## Degree equation of elliptic filters

### Premises and conventions

Let $\omega_p$ and $\omega_s>\omega_p$ be the passband and stopband edges of a low-pass filter, and let $x=\omega/\omega_p$. The power transfer function is

$$|H|^2=\frac{1}{1+\varepsilon_p^2R(x)^2},\qquad k=\frac{\omega_p}{\omega_s},\qquad k_1=\frac{\varepsilon_p}{\varepsilon_s},\qquad 0<k,k_1<1 .$$

The ripple factors are defined by $|H|^2\ge 1/(1+\varepsilon_p^2)$ in the passband and $|H|^2\le 1/(1+\varepsilon_s^2)$ in the stopband. These bounds mean $|R|\le1$ and $|R|\ge1/k_1$, respectively.

The function $R$ is real, rational and of degree $n$, the larger of the degrees of its coprime numerator and denominator. It therefore takes each value $n$ times on the extended complex plane, counted with multiplicity. Equiripple behaviour of order $n$ means:

1. On $[-1,1]$, $R$ is continuous, $|R|\le 1$, and $R$ takes the values $\pm1$ alternately at $n+1$ points, which include both ends.
2. On the arc from $1/k$ through $\infty$ to $-1/k$, $S=1/R$ is continuous, $|S|\le k_1$, and $S$ takes the values $\pm k_1$ alternately at $n+1$ points, which include both ends.

The sign of $R$ is chosen so that $R(1)=1$. The complete elliptic integral of modulus $k$ is

$$K(k)=\int_0^1\frac{dx}{\sqrt{(1-x^2)(1-k^2x^2)}},\qquad K'(k)=K\!\left(\sqrt{1-k^2}\right),$$

so the prime on $K$ denotes the complementary modulus, not a derivative.

### Step 1: counting the ripple points

The equation $R^2=1$ has $2n$ roots, $n$ for each sign. Each of the $n-1$ interior points of premise 1 is a local extremum of $R$, hence at least a double root. With the two ends this gives at least $2(n-1)+2=2n$ roots. Therefore the interior roots are exactly double, those at $\pm1$ are simple, and there are no others.

The same count applied to $S^2=k_1^2$ gives double roots at the interior points of the arc, simple roots at $\pm1/k$, and no others. At $x=\infty$ the local coordinate is $t=1/x$.

Between neighbouring ripple points $R$ changes sign in the passband, and $S$ does so on the arc. This locates $n$ zeros of $R$ in $(-1,1)$ and $n$ poles on the arc. These are all its zeros and poles, and each is simple.

### Step 2: a differential equation

Consider the rational function

$$Q(x)=\left(\frac{dR}{dx}\right)^2\frac{(1-x^2)(1-k^2x^2)}{(1-R^2)(1-k_1^2R^2)} .$$

It has no pole, as the following cases show.

- At an interior passband ripple point, the double zero of $1-R^2$ is cancelled by the double zero of $(dR/dx)^2$. At $x=\pm1$ its simple zero is cancelled by $1-x^2$.
- On the arc, substitution of $R=1/S$ gives
$$\frac{(dR)^2}{(1-R^2)(1-k_1^2R^2)}=\frac{(dS)^2}{(S^2-1)(S^2-k_1^2)} .$$
At a pole of $R$, where $S=0$, the denominator on the right is $k_1^2\neq0$. At interior ripple points the double zero of $S^2-k_1^2$ is cancelled by that of $(dS)^2$. At $x=\pm1/k$ the simple zero is cancelled by $1-k^2x^2$.
- At $x=\infty$, the substitution $x=1/t$ gives
$$\frac{(dx)^2}{(1-x^2)(1-k^2x^2)}=\frac{(dt)^2}{(t^2-1)(t^2-k^2)} ,$$
whose denominator is $k^2\ne0$ at $t=0$. The preceding cancellations then hold there with $t$ as the variable.

A rational function without poles on the extended plane is constant. At a zero $x_0$ of $R$ in $(-1,1)$, which is simple, $Q=(dR/dx)^2(1-x_0^2)(1-k^2x_0^2)>0$. Hence $Q=M^2$ with $M>0$, and

$$\frac{(dR/dx)^2}{(1-R^2)(1-k_1^2R^2)}=\frac{M^2}{(1-x^2)(1-k^2x^2)} .\tag{1}$$

### Step 3: integration over the passband

The $n+1$ ripple points divide $[-1,1]$ into $n$ intervals. Inside each one $|R|<1$, so (1) gives $dR/dx\ne0$, and $R$ runs monotonically between $-1$ and $1$. Take the positive square root of (1) and integrate. The integrands are even, so each interval contributes twice

$$\int_{0}^{1}\frac{dR}{\sqrt{(1-R^2)(1-k_1^2R^2)}}=K(k_1)$$

on the left. The right side, summed over all intervals, is twice $MK(k)$. Thus

$$nK(k_1)=MK(k).\tag{2}$$

### Step 4: integration over the transition band

On $(1,1/k)$ there is no zero, no pole and no point with $|R|=1$ or $|R|=1/k_1$. Since $R(1)=1$ and $|R(1/k)|=1/k_1$, it follows that $1<R<1/k_1$ inside the interval. Equation (1) again excludes $dR/dx=0$, so $R$ rises monotonically from $1$ to $1/k_1$, and

$$\int_1^{1/k_1}\frac{dR}{\sqrt{(R^2-1)(1-k_1^2R^2)}}=M\int_1^{1/k}\frac{dx}{\sqrt{(x^2-1)(1-k^2x^2)}} .$$

With $k'^2=1-k^2$ and $x=(1-k'^2s^2)^{-1/2}$,

$$x^2-1=\frac{k'^2s^2}{1-k'^2s^2},\qquad 1-k^2x^2=\frac{k'^2(1-s^2)}{1-k'^2s^2},\qquad dx=\frac{k'^2s\,ds}{(1-k'^2s^2)^{3/2}} .$$

The integral on the right becomes $\int_0^1 ds/\sqrt{(1-s^2)(1-k'^2s^2)}=K'(k)$. The left side is likewise $K'(k_1)$, so

$$K'(k_1)=MK'(k).\tag{3}$$

### Result

Dividing (3) by $K(k_1)$ and inserting $M$ from (2) gives the degree equation

$$\boxed{\,n\,\frac{K'(k)}{K(k)}=\frac{K'(k_1)}{K(k_1)}\,}\tag{4}$$

As $k$ rises from 0 to 1, $K(k)$ increases from $\pi/2$ to infinity and $K'(k)$ decreases from infinity to $\pi/2$. The ratio $K'/K$ therefore falls strictly from infinity to 0, and for given $n$ each $k_1$ fixes one $k$, and conversely.

### The third-order function

For $1<\alpha<2$ let

$$R(x)=\frac{x\,[\alpha^2x^2-(2\alpha-1)]}{1-\alpha(2-\alpha)x^2},\qquad k^2=\frac{\alpha^3(2-\alpha)}{2\alpha-1},\qquad k_1=\frac{k^3}{\alpha^4}.\tag{5}$$

Expansion of the products confirms

$$1-R=\frac{(1-x)(1+\alpha x)^2}{1-\alpha(2-\alpha)x^2},\qquad 1-k_1R=\frac{(1-kx)(1+kx/\alpha)^2}{1-\alpha(2-\alpha)x^2} .$$

Since $\alpha(2-\alpha)<1$, the first identity gives $R\le1$ on $[-1,1]$, and oddness gives $R\ge-1$. At $x=-1,-1/\alpha,1/\alpha,1$ the values are $-1,1,-1,1$. Dividing the second identity by $-R$ gives

$$k_1-\frac1R=\frac{(kx-1)(1+kx/\alpha)^2}{x\,[\alpha^2x^2-(2\alpha-1)]} .$$

For $|x|>1$ the bracket exceeds $(\alpha-1)^2>0$, so the right side is non-negative for $|x|\ge1/k$. With oddness, $|1/R|\le k_1$ there, and the bound is reached with alternating sign at $1/k,\ \alpha/k,\ -\alpha/k,\ -1/k$. Both premises hold with $n=3$, so (5) obeys (4). Moreover,

$$\frac{d\ln k^2}{d\alpha}=-\frac{6(\alpha-1)^2}{\alpha(2-\alpha)(2\alpha-1)}<0 ,$$

so $k$ falls from 1 to 0 over the range of $\alpha$, and each $k$ belongs to one $\alpha$.

### Illustration: a stepped-line low-pass at 10 GHz

The model is a third-order filter of lossless, dispersion-free line sections of equal electrical length $\theta\propto f$. Its length at the passband edge $f_p=$ 10 GHz is assumed to be $\theta_p=$ 20°. The lines are taken to be dimensioned so that the response follows (5) in the variable $x=\tan\theta/\tan\theta_p$. The selectivity is then $k=\tan\theta_p/\tan\theta_s$, which replaces $\omega_p/\omega_s$.

The specification is a passband ripple of 0.1 dB and a rejection of 40 dB. With $A_p$ and $A_s$ in dB, $\varepsilon_{p,s}=\sqrt{10^{A_{p,s}/10}-1}$. This gives $\varepsilon_p=$ 0.153, $\varepsilon_s=$ 100 and $k_1=$ 0.00153.

The right side of (4) is 5.011. For $n=3$ the required $K'(k)/K(k)$ is 1.670, and its root is $k=$ 0.2841. Equation (5) then gives $\alpha=$ 1.9689, and $k^3/\alpha^4=$ 0.00153 reproduces the specified $k_1$.

The selectivity $k$ that solves (4) is plotted against the stopband rejection $A_s$ for orders $n=2$ to 5, with the passband ripple held at 0.1 dB. It falls as more rejection is demanded, and at a given rejection it rises with the order. The marked lines cross on the curve for $n=3$, at $A_s=$ 40 dB and $k=$ 0.2841.

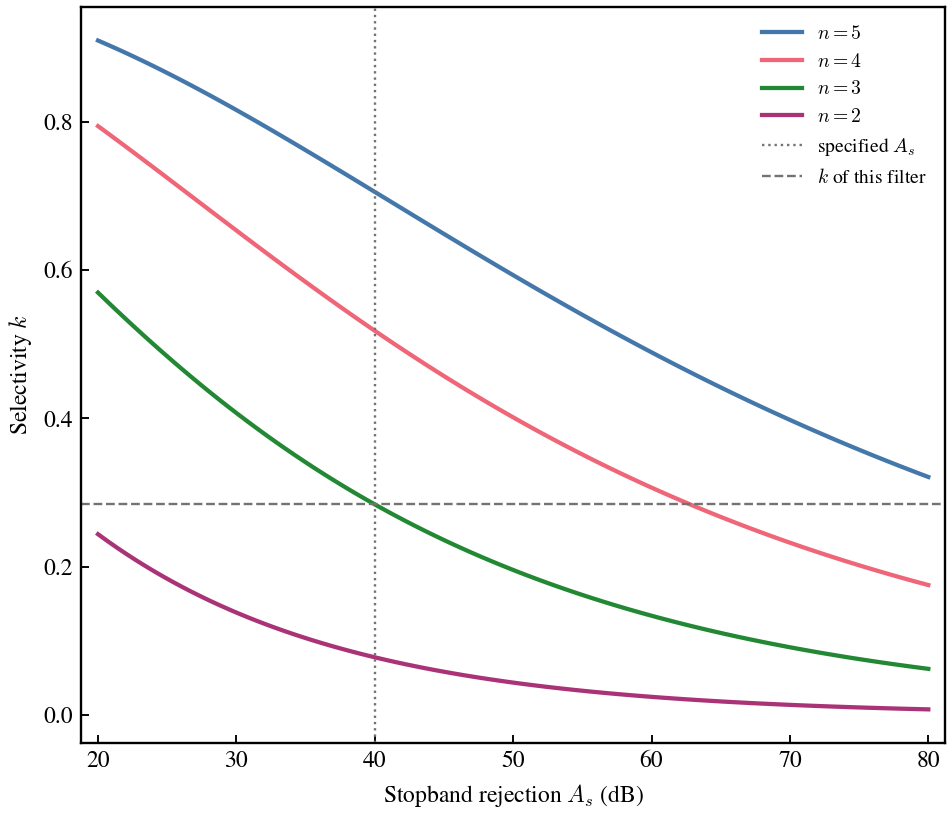

The stopband edge follows from $\tan\theta_s=\tan\theta_p/k$, so $\theta_s=$ 52.0° and

$$f_s=f_p\,\frac{\theta_s}{\theta_p}.$$

The result is $f_s=$ 26.0 GHz.

The finite pole of $R$ lies at $x_n=1/\sqrt{\alpha(2-\alpha)}$. Let it be produced by a shunt stepped line: a section of impedance $Z_1$ at the junction, followed by an open-ended section of impedance $Z_2$. The open section presents $-jZ_2/\tan\theta$, and transformation through the first section gives

$$Z_{\rm in}=\frac{jZ_1}{Z_1+Z_2}\left(Z_1\tan\theta-\frac{Z_2}{\tan\theta}\right).$$

The line short-circuits the junction when $\tan^2\theta=Z_2/Z_1$. Setting $\tan\theta=x_n\tan\theta_p$ requires $Z_2/Z_1=$ 2.17 and places the transmission zero at 27.9 GHz. For this model, the degree equation thus fixes 26.0 GHz as the lowest frequency from which the third-order response maintains 40 dB rejection up to $\theta=\pi/2$, at 45 GHz.